**1. What is being expanded.** Spins $s_i=\pm1$ occupy a rectangle of $m$ rows and $n$ columns of the square lattice. All sizes count sites, not bonds. The boundaries are free, so there are $N=mn$ sites and $B=m(n-1)+(m-1)n$ bonds. The energy is $-J\sum_{\langle ij\rangle}s_is_j$, with the same $J$ in both directions and no field. Put $K=J/k_BT$ and $v=\tanh K$. Series in $v$ are formal power series, and the infinite-lattice limit is taken coefficient by coefficient.

Since $s_is_j=\pm1$, each bond contributes $e^{Ks_is_j}=\cosh K\,(1+vs_is_j)$. On multiplying out, each term selects a set of bonds. The sum over one spin gives 2 if the degree of its site (the number of selected bonds meeting there) is even, and 0 if it is odd. Call a bond set $G$ with all degrees even an *even graph*, and let $|G|$ be its number of bonds. Then

$$Z(m,n)=2^N(\cosh K)^B\,P(m,n),\qquad P(m,n)=\sum_{G\ \mathrm{even}}v^{|G|}.\tag{1}$$

The empty graph supplies the constant term 1. Write $L(m,n)=\ln P(m,n)$. Because $B/N\to2$ as $m,n\to\infty$, we have $\ln Z/N\to\ln2+2\ln\cosh K+f$, where $f=\lim L/N$ is the series sought.

**2. Why the logarithm contains connected objects.** Give each bond $e$ its own variable $v_e$ and expand

$$\ln P=\sum_{r\ge1}\frac{(-1)^{r-1}}{r}(P-1)^r .$$

Each monomial in this expansion is a product of even graphs, in which a bond may recur. Call the set of bonds present in a monomial its *support*. Two facts follow.

*Locality.* Setting $v_e=0$ outside the support leaves the monomial's coefficient unchanged, and turns $P$ into the even-graph sum of the support alone. The coefficient is therefore independent of the surrounding rectangle and of the position within it.

*Connectedness.* Suppose the support divides into two nonempty bond sets with at most one common site. An even graph on the support then divides into two parts, each even at every unshared site. The degrees in either part add up to twice its number of bonds, so each part is even at the shared site too. Hence $P=P_1P_2$. The sum $\ln P_1+\ln P_2$ has no monomial with variables from both sets, so the coefficient vanishes.

**3. Where the weights come from.** Each support has a smallest enclosing rectangle, its *box*. Fix a box of $a\times b$ sites, add all terms of $\ln P$ that have this box, and set $v_e=v$. Call the sum $W(a,b)$. By locality it depends on $a$ and $b$ but not on the host rectangle. The box fits into an $m\times n$ rectangle in $(m-a+1)(n-b+1)$ positions, and each term has one box. Therefore

$$L(m,n)=\sum_{a=1}^{m}\sum_{b=1}^{n}(m-a+1)(n-b+1)\,W(a,b).\tag{2}$$

**4. Why a second difference inverts this.** Define $L=0$ when $m\le0$ or $n\le0$, and let $\Delta_m g(m)=g(m)-g(m-1)$. With this convention the factor belonging to $m$ in (2) is the ramp $\max(m-a+1,0)$. Its first difference is a step, equal to 1 for $m\ge a$ and 0 otherwise. Its second difference is $\delta_{ma}$. The same holds for $n$, so two differences in each direction isolate one weight:

$$W(m,n)=\Delta_m^2\Delta_n^2L(m,n)=\sum_{i,j=0}^{2}\gamma_i\gamma_j\,L(m-i,n-j),\tag{3}$$

with $(\gamma_0,\gamma_1,\gamma_2)=(1,-2,1)$. The weights can thus be found from partition functions without listing any connected objects.

**5. At what order a weight begins.** A *cut* is a straight line between two neighbouring rows or columns. An even graph crosses each cut an even number of times. Indeed, the degrees of the sites on one side have an even sum, to which each bond lying on that side contributes 2 and each crossing bond contributes 1. A monomial of $\ln P$, with its bonds counted by multiplicity, therefore also crosses each cut an even number of times.

The support is connected, so it crosses every cut through its box, and the monomial does so at least twice. An $a\times b$ box has $(a-1)+(b-1)$ such cuts, and each bond crosses one of them. Hence $W$ contains even powers of $v$, and

$$W(a,b)=O\!\left(v^{2(a+b)-4}\right).\tag{4}$$

A single row has no nonempty even graph, so $L(1,n)=W(1,n)=0$. Equal couplings make both $L$ and $W$ symmetric in their arguments.

**6. Why the limit can be taken inside the sum.** Dividing (2) by $mn$ gives $W(a,b)$ the factor $[1-(a-1)/m][1-(b-1)/n]$, which tends to 1. By (4), finitely many boxes contribute to any given power of $v$. The limit of each coefficient is then that of a finite sum, and

$$f=\sum_{a,b\ge1}W(a,b).\tag{5}$$

Equations (3) and (5) are the finite-lattice formula of de Neef and Enting.

They hold for $\ln Z$ in place of $L$ as well. The prefactor in (1) adds $mn\ln2+[m(n-1)+(m-1)n]\ln\cosh K$ to $L$, and these three products are the position counts in (2) for the boxes $1\times1$, $1\times2$ and $2\times1$. So $W(1,1)$ gains $\ln2$, while $W(1,2)$ and $W(2,1)$ each gain $\ln\cosh K$. The sum (5) then gives the limit of $\ln Z/N$.

**7. Why the first error does not cancel.** Let $f_k$ be the sum (5) restricted to $a+b\le k$, with $k\ge3$. The smallest omitted boxes have $a+b=k+1$, so (4) gives $f-f_k=O(v^{2k-2})$. To see that this power is present, consider a monomial of the lowest degree allowed by (4). It crosses every cut of its box twice.

No bond can be repeated. A repeated bond would belong to two even factors, each crossing that bond's cut at least twice, which makes four crossings. The support is thus a connected even graph, and by Euler's theorem one closed walk traverses each of its bonds once.

If a site has degree four, the walk splits there into two loops. A second site common to both loops would be separated from the first by some cut, and both loops would cross that cut, again making four crossings. The loops therefore share a single site, and the coefficient vanishes by comment 2.

What remains has degree two throughout and is a simple polygon. On this support $P=1+\prod_ev_e$, so the coefficient in $\ln P$ is $+1$. The leading coefficient of $W(a,b)$ is consequently the number $q(a,b)$ of simple polygons with box $a\times b$ and perimeter $2(a+b)-4$. For $a,b\ge2$ the outline of the box is one of them, so

$$f-f_k=C_k\,v^{2k-2}+O(v^{2k}),\qquad C_k=\sum_{\substack{a+b=k+1\\ a,b\ge2}}q(a,b)>0.\tag{6}$$

**8. The truncated sum needs four diagonals.** Put $S_j=\sum_{m+n=j}L(m,n)$. Sum (3) along the diagonal $m+n=j$. A backward shift of either $m$ or $n$ lowers $j$ by one, so $\sum_{m+n=j}W(m,n)=\Delta_j^4S_j$. Summing over $j\le k$ telescopes one of the four differences:

$$f_k=S_k-3S_{k-1}+3S_{k-2}-S_{k-3}.\tag{7}$$

**9. What a strip of width $w$ provides.** If $a+b\le2w+1$, the shorter side has at most $w$ sites. By symmetry, strips of width up to $w$ therefore supply everything needed for $k=2w+1$, and (6) becomes

$$f-f_{2w+1}=C_{2w+1}\,v^{4w}+O(v^{4w+2}).\tag{8}$$

For the zero-field model of comment 1, these strips give all terms below $v^{4w}$. Adding the weights of longer strips of the same widths cannot remove the error at $v^{4w}$, because $W(w+1,w+1)$ is still missing and begins at that order with a positive coefficient.

**10. How the strips are summed.** Take the $m$ rows as the width. Let the state $\eta$ be the set of rows whose bond is occupied between two neighbouring columns. By comment 5 its size $|\eta|$ is even, which leaves $2^{m-1}$ states.

The states $\eta,\eta'$ on the two sides of a column fix the bonds within it. Working upward from the bottom, evenness requires the bond above site $i$ to be occupied when an odd number of horizontal bonds meet sites $1,\dots,i$, and empty otherwise. The top site is then even because $|\eta|+|\eta'|$ is even. Let $V_{\eta\eta'}$ be $v$ raised to the number of these vertical bonds, and let $H$ be diagonal with entries $v^{|\eta|}$. Free ends mean an empty state on both sides, so

$$P(m,n)=\left[V(HV)^{n-1}\right]_{\varnothing\varnothing}.\tag{9}$$

For $m=2$ order the states as $\varnothing,\{1,2\}$, and for $m=3$ as $\varnothing,\{1,2\},\{2,3\},\{1,3\}$. Then $H_2=\mathrm{diag}(1,v^2)$, $H_3=\mathrm{diag}(1,v^2,v^2,v^2)$ and

$$V_2=\begin{pmatrix}1&v\\v&1\end{pmatrix},\qquad V_3=\begin{pmatrix}1&v&v&v^2\\v&1&v^2&v\\v&v^2&1&v\\v^2&v&v&1\end{pmatrix}.$$

**11. Illustration with $w=3$.** Here $k=7$, and (7) reads

$$f_7=2L(2,5)+2L(3,4)-6L(2,4)-3L(3,3)+6L(2,3)-L(2,2).\tag{10}$$

Equation (9) gives the six polynomials. Their coefficients after the constant term 1 are:

| | $v^4$ | $v^6$ | $v^8$ | $v^{10}$ | $v^{12}$ |
|---|---|---|---|---|---|
| $P(2,2)$ | 1 | 0 | 0 | 0 | 0 |
| $P(2,3)$ | 2 | 1 | 0 | 0 | 0 |
| $P(2,4)$ | 3 | 2 | 2 | 0 | 0 |
| $P(2,5)$ | 4 | 3 | 5 | 3 | 0 |
| $P(3,3)$ | 4 | 4 | 7 | 0 | 0 |
| $P(3,4)$ | 6 | 7 | 20 | 21 | 9 |

Taking logarithms and applying (3) gives the weights through $v^{10}$. A non-square box is counted twice in the total, once for each orientation.

| | count | $v^4$ | $v^6$ | $v^8$ | $v^{10}$ |
|---|---|---|---|---|---|
| $W(2,2)$ | 1 | 1 | 0 | -0.5 | 0 |
| $W(2,3)$ | 2 | 0 | 1 | -1 | -2 |
| $W(2,4)$ | 2 | 0 | 0 | 1 | -2 |
| $W(3,3)$ | 1 | 0 | 0 | 5 | -8 |
| $W(2,5)$ | 2 | 0 | 0 | 0 | 1 |
| $W(3,4)$ | 2 | 0 | 0 | 0 | 13 |
| total | | 1 | 2 | 4.5 | 12 |

Each row begins at the order given by (4). The leading coefficient of $W(3,3)$ counts the square outline and the four L-shaped polygons. By (8), matrices no larger than $4\times4$ have established

$$\lim\frac{\ln Z}{N}=\ln2+2\ln\cosh K+v^4+2v^6+\tfrac92v^8+12v^{10}+O(v^{12}).$$

Onsager's solution of the infinite zero-field lattice provides an independent check. With $u=v(1-v^2)/(1+v^2)^2$ it reads

$$f=\ln(1+v^2)+\frac1{8\pi^2}\int_0^{2\pi}\!\!\int_0^{2\pi}\ln\left[1-2u(\cos\theta+\cos\phi)\right]d\theta\,d\phi .$$

For $4|u|<1$ the logarithm can be expanded. Odd powers of $2\cos\theta+2\cos\phi$ average to zero and the power $2j$ averages to $\binom{2j}{j}^2$, so

$$f=\ln(1+v^2)-\sum_{j\ge1}\frac1{4j}\binom{2j}{j}^2u^{2j}.\tag{11}$$

Expanded in $v$, this agrees with the totals above through $v^{10}$. At $v^{12}$ it has the coefficient 37.33, whereas (10) has -82.67, a difference of 120. Equations (9) and (3), applied to the first omitted boxes, give $q(2,6)$ = 1, $q(3,5)$ = 25 and $q(4,4)$ = 68. Hence $C_7=2q(2,6)+2q(3,5)+q(4,4)$ = 120, as (6) requires.

At $v$ = 0.2, equation (10) with its logarithms unexpanded gives $f_7$ = 0.00174039, and (11) gives $f$ = 0.00174093. The difference is 5.39 × 10⁻⁷, of which the leading error term $C_7v^{12}$ accounts for 4.92 × 10⁻⁷.

Compared with its leading term in (8), the full error $f-f_{2w+1}$ is plotted against $v$ on logarithmic axes for $w=2$ and $w=3$, with $f$ taken from Onsager's solution. For $w=2$, equation (7) gives $f_5=2L(2,3)-3L(2,2)$, and the table of weights gives $C_5$ = 7. At small $v$ each error approaches its straight line of slope $4w$, so the gain from the wider strip is greatest there and shrinks as $v$ grows.

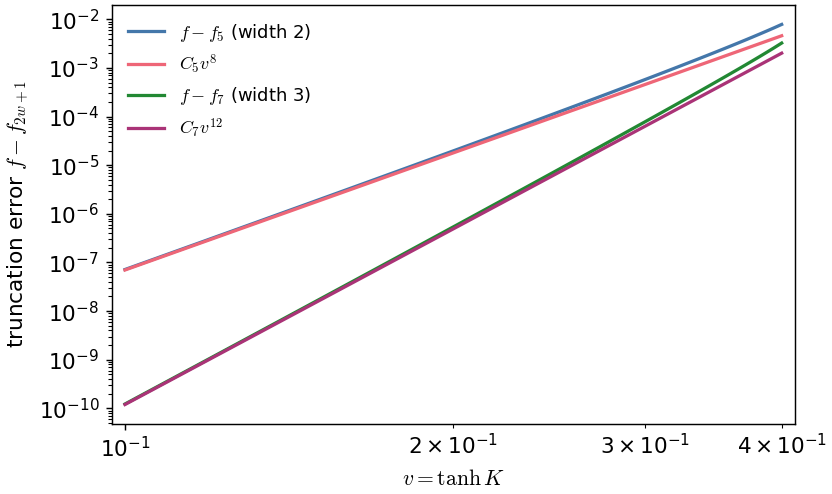

